## Problem

A film of square columnar grains is bonded to a substrate and is initially free of stress. Each grain boundary carries an energy $g$ and an excess volume $b>0$ per unit area. Growth from the initial grain side $d_0$ removes boundaries, so the film tries to shrink and is put in tension.

1. Show that the elastic energy halts growth at
$$\frac1d=\frac1{d_0}-\frac{g}{Mb^2},\qquad\text{and only if}\qquad d_0<\frac{Mb^2}{g},$$
where $M$ is the biaxial modulus.
2. Find $M$ for a cubic film whose grains all have a [111] direction along the film normal.
3. Decide whether an Al film with an initial grain side of 20 nm arrests.

## Premises and conventions

- Extension and tensile stress are positive. Energies are per unit volume of film, and areas and volumes are referred to the initial film dimensions.
- The grains form a square grid of side $d$, with boundaries perpendicular to the film plane. During growth all grains share the same $d\ge d_0$. The film is much wider than every $d$ considered.
- The excess volume is the volume of a bicrystal minus that of the same atoms in perfect crystal, per unit boundary area. It appears entirely as an expansion $b$ normal to the boundary.
- The substrate is rigid and fixes the in-plane dimensions of the film. The top surface is free, so the stress normal to the film vanishes.
- The crystal is linearly elastic, with no plastic flow, no diffusional relaxation and no temperature change. Strains are kept to first order in $b/d_0$.
- The quantities $g$ and $b$ do not depend on $d$ or on stress. The energies of the top surface and of the substrate interface do not change.
- Growth proceeds while it lowers the total energy.

## Solution

### Step 1: boundary energy

A grain in a film of thickness $h$ has side-wall area $4dh$. Each wall is shared by two grains, so $2dh$ belongs to each grain of volume $d^2h$. The boundary area per volume is therefore $2/d$, and the boundary energy per volume is
$$U_{\rm b}=\frac{2g}{d}.$$

### Step 2: strain produced by growth

Take a line of fixed length $L$ along one side direction of the grid. It crosses $L/d$ boundaries, each of which adds $b$ to the length. Let $L_{\rm c}$ be the unstressed length of the same atoms in perfect crystal. The initial film is unstressed, so
$$L=L_{\rm c}+\frac{Lb}{d_0}.$$

After growth to side $d$, the stress-free length would be
$$L_{\rm free}=L_{\rm c}+\frac{Lb}{d}=L\left[1-b\left(\frac1{d_0}-\frac1d\right)\right].$$

The substrate holds the length at $L$. The elastic strain is $L/L_{\rm free}-1$, which to first order in $b$ is
$$e=b\,u,\qquad u=\frac1{d_0}-\frac1d .$$

The same count holds along the other side direction. The strain is thus equal in both directions, and it is tensile for $d>d_0$.

### Step 3: biaxial modulus and elastic energy

Let $\mathbf n=(1,1,1)/\sqrt3$ be the film normal in the cubic axes. An equal in-plane strain $e$ together with a normal strain $e+q$ gives the strain tensor
$$\varepsilon=e\,\mathbf 1+q\,\mathbf n\mathbf n^{T}.$$

Its diagonal components are $e+q/3$, and its off-diagonal components are $q/3$. With $H=C_{11}+2C_{12}$, Hooke's law for a cubic crystal gives
$$\sigma_{ii}=H\left(e+\frac q3\right),\qquad \sigma_{ij}=\frac{2C_{44}q}{3}\quad(i\ne j).$$

The matrix with zeros on the diagonal and ones elsewhere equals $3\mathbf n\mathbf n^T-\mathbf 1$. Hence
$$\sigma=\left[H\left(e+\frac q3\right)-\frac{2C_{44}q}{3}\right]\mathbf 1+2C_{44}q\,\mathbf n\mathbf n^T .$$

The free surface requires $\sigma\mathbf n=0$:
$$H\left(e+\frac q3\right)+\frac{4C_{44}q}{3}=0
\quad\Longrightarrow\quad q=-\frac{3He}{H+4C_{44}} .$$

By this condition, the bracket multiplying $\mathbf 1$ equals $-2C_{44}q$. This is the in-plane stress:
$$\sigma_{\parallel}=Me,\qquad M=\frac{6C_{44}\,(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .$$

The tensors $\varepsilon$ and $\sigma$ contain no direction other than $\mathbf n$. Grains rotated about $\mathbf n$ relative to one another therefore have the same strain and stress, so displacements and tractions match at the boundaries.

The normal stress does no work, and the two in-plane directions contribute equally. The elastic energy per volume is
$$U_{\rm el}=\frac12\left(2\sigma_\parallel e\right)=Me^2=Mb^2u^2 .$$

### Step 4: total energy and its slope

The rigid substrate stores no energy, and the fixed edges do no work. The energy that growth can change is
$$U(d)=\frac{2g}{d}+Mb^2\left(\frac1{d_0}-\frac1d\right)^2 .$$

Since $1/d=1/d_0-u$, this becomes
$$U=\frac{2g}{d_0}-2gu+Mb^2u^2,\qquad \frac{dU}{du}=-2\left(g-Mb^2u\right).$$

Also $du/dd=1/d^2>0$, so $u$ rises whenever $d$ rises, and
$$\frac{dU}{dd}=-\frac{2}{d^2}\left[g-Mb^2\left(\frac1{d_0}-\frac1d\right)\right].$$

At the start $u=0$ and the slope is $-2g/d_0^2<0$, so growth begins.

### Step 5: arrest and its condition

The slope vanishes at $u=g/(Mb^2)$, which gives
$$\boxed{\frac1d=\frac1{d_0}-\frac{g}{Mb^2}}$$

The second derivative $d^2U/du^2=2Mb^2$ is positive, so this point is a minimum. Below it growth lowers the energy, and beyond it growth would raise the energy. Growth therefore cannot pass it.

A finite grain side requires $1/d>0$, that is,
$$\boxed{d_0<d_{\rm c}=\frac{Mb^2}{g}}$$

If $d_0\ge d_{\rm c}$, every finite $d$ has $u<1/d_0\le g/(Mb^2)$. The slope $dU/dd$ is then negative at every finite $d$, and the elastic energy does not stop growth. This proves the words "only if".

### Step 6: the condition in terms of stress

Since $\sigma_\parallel=Mbu$, the slope can be written as
$$\frac{dU}{du}=-2\left(g-\sigma_\parallel b\right).$$

Removing unit boundary area releases $g$ and costs the elastic energy $\sigma_\parallel b$. Arrest therefore occurs at the stress
$$\sigma_{\rm arrest}=\frac gb .$$

The stress that growth can produce stays below its limit for $d\to\infty$, which is $Mb/d_0$. Arrest at a finite grain side requires $Mb/d_0>g/b$, which is again $d_0<d_{\rm c}$.

## Numerical illustration: Al film with 20 nm grains

The compiled room-temperature values listed by D. N. Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. The model film has an assumed [111] texture, an assumed boundary energy $g=$ 0.3 J/m² and an assumed excess volume per area $b=$ 0.1 nm. The results below belong to this model.

| Quantity | Formula | Value |
|---|---|---|
| Biaxial modulus | $M$ of Step 3 | 114 GPa |
| Critical initial grain side | $d_{\rm c}=Mb^2/g$ | 3.78 nm |
| Stress needed for arrest | $g/b$ | 3 GPa |
| Limit of the growth stress | $Mb/d_0$ | 0.568 GPa |
| Limit of the strain | $b/d_0$ | 0.500 % |

The initial side of 20 nm exceeds $d_{\rm c}$, so the arrest formula would give a negative $1/d$. No arrest is predicted.

The in-plane stress $\sigma_\parallel=Mbu$ is plotted against the fraction of boundary area removed, $1-d_0/d$, for three initial grain sides, with $M=$ 114 GPa, $b=$ 0.1 nm and $g=$ 0.3 J/m² held fixed; the right edge is the limit $d\to\infty$. For $d_0=$ 2 nm the stress reaches $g/b$ and growth stops at the crossing, since the part of the line beyond it would raise the energy. For $d_0=$ 5 nm and 20 nm the stress stays below $g/b$ even in the limit, so growth is not halted.

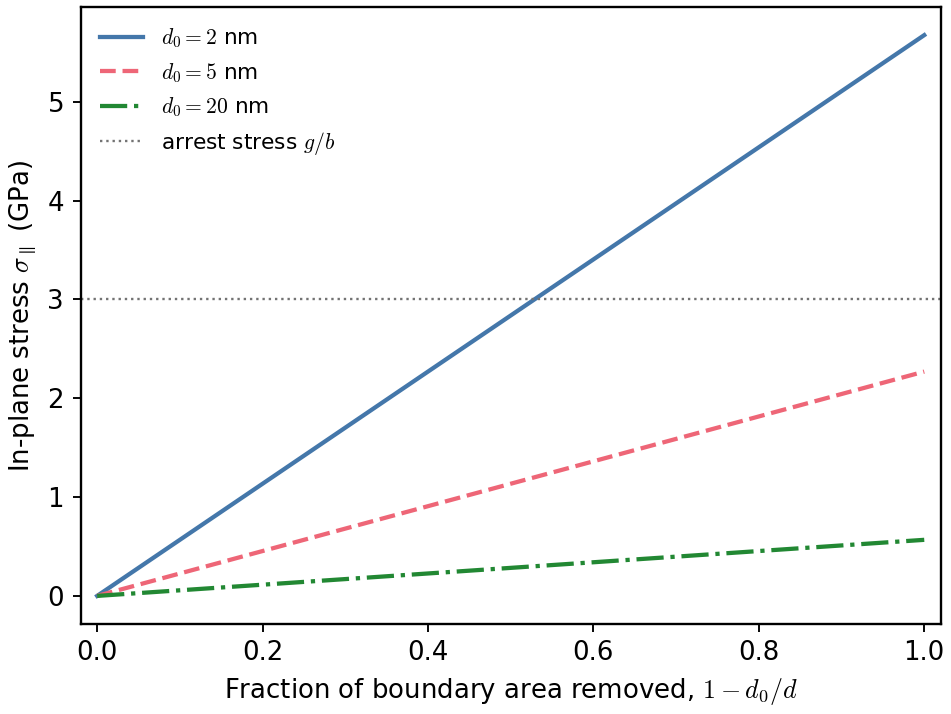

The energy released per unit of boundary area removed, $g-\sigma_\parallel b$, falls during growth but stays above its limit for $d\to\infty$. That limit is $g-Mb^2/d_0$, which equals 0.243 J/m² and is positive.

With the same $g$ and $M$, arrest from this initial side would require $b>\sqrt{g\,d_0/M}$, which equals 0.230 nm and is larger than the assumed 0.1 nm. **In this model, the elastic stress reduces the energy released by growth but does not halt it.**